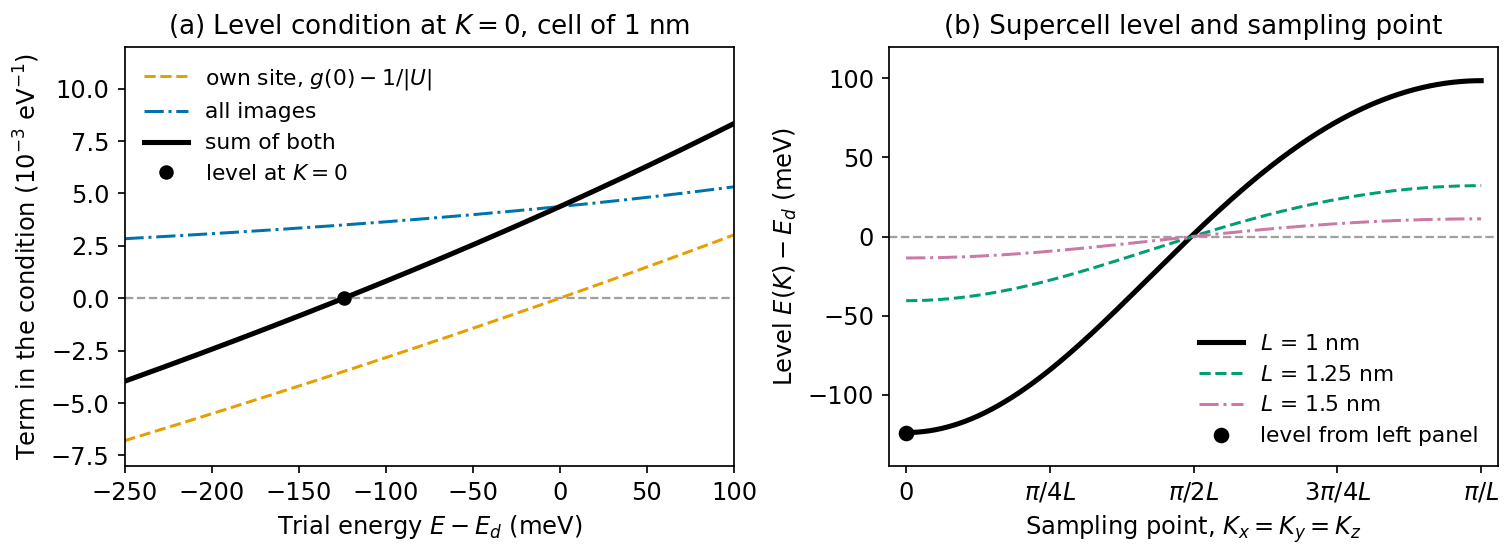

The crossing you picked in panel (a), where the blue and black curves meet, isn't the supercell's level. Black is orange plus blue, so the two can meet only where orange is zero. That makes it the level of a single isolated defect, $E_d$. It is the answer you want, but not the one a supercell calculation at $K=0$ gives you.

**How the method finds a level.** The model is an electron trap 1 eV below the band of a simple cubic lattice, repeated with period $L$. You try an energy $E$ and ask whether the electron wave sustains itself at the defect site. Its supply has two parts: $g(0)$, which the host returns from the defect's own site, and the waves arriving from all the periodic images. Together they must equal $1/|U|$, where $U$ is the defect's site energy. So the supercell level is where *black* crosses the dashed zero line.

You can estimate the shift yourself. At $E_d$ the images contribute about 4.4 on the vertical scale. Orange rises by about 9.8 over the 350 meV drawn, or 0.028 per meV. If the image term stayed fixed, the level would have to drop by $4.4/0.028\approx160$ meV. Now read the black dot: the real drop is smaller. Blue shows why: it falls towards lower energy, because a deeper state has a shorter tail and feels its images less.

**What the sampling point $\mathbf K$ does.** It sets the phase between neighbouring copies. In panel (b), each nearest image enters with a factor $\cos(K_xL)$, or the same with $y$ or $z$:

- At $0$ the factor is $+1$. The images help to bind the electron and the level is too low.
- At $\pi/L$ it is $-1$, and the level is too high.
- At $\pi/2L$ it is $0$. The nearest images drop out, and the first ones that survive the sum are $2L$ away.

**What the cell size $L$ does.** It weakens the images. Compare the left ends of the three curves: each extra 0.25 nm cuts the error by about the same factor. Read off that factor and you have a feel for the exponential tail of the trapped state.

Now compare the two settings. Take the *smallest* cell at $\pi/2L$ and the *largest* at $0$. The small cell is closer to $E_d$, although the large one has $1.5^3\approx3.4$ times its volume. Here, moving the sampling point gains more than adding all those atoms.

For a less symmetric defect, average over the eight points $(\pm\pi/2L,\pm\pi/2L,\pm\pi/2L)$ to keep the cancellation. If your defect is charged, its electrostatic image error needs a separate correction; this model has no Coulomb tail, and changing $\mathbf K$ won't remove that error.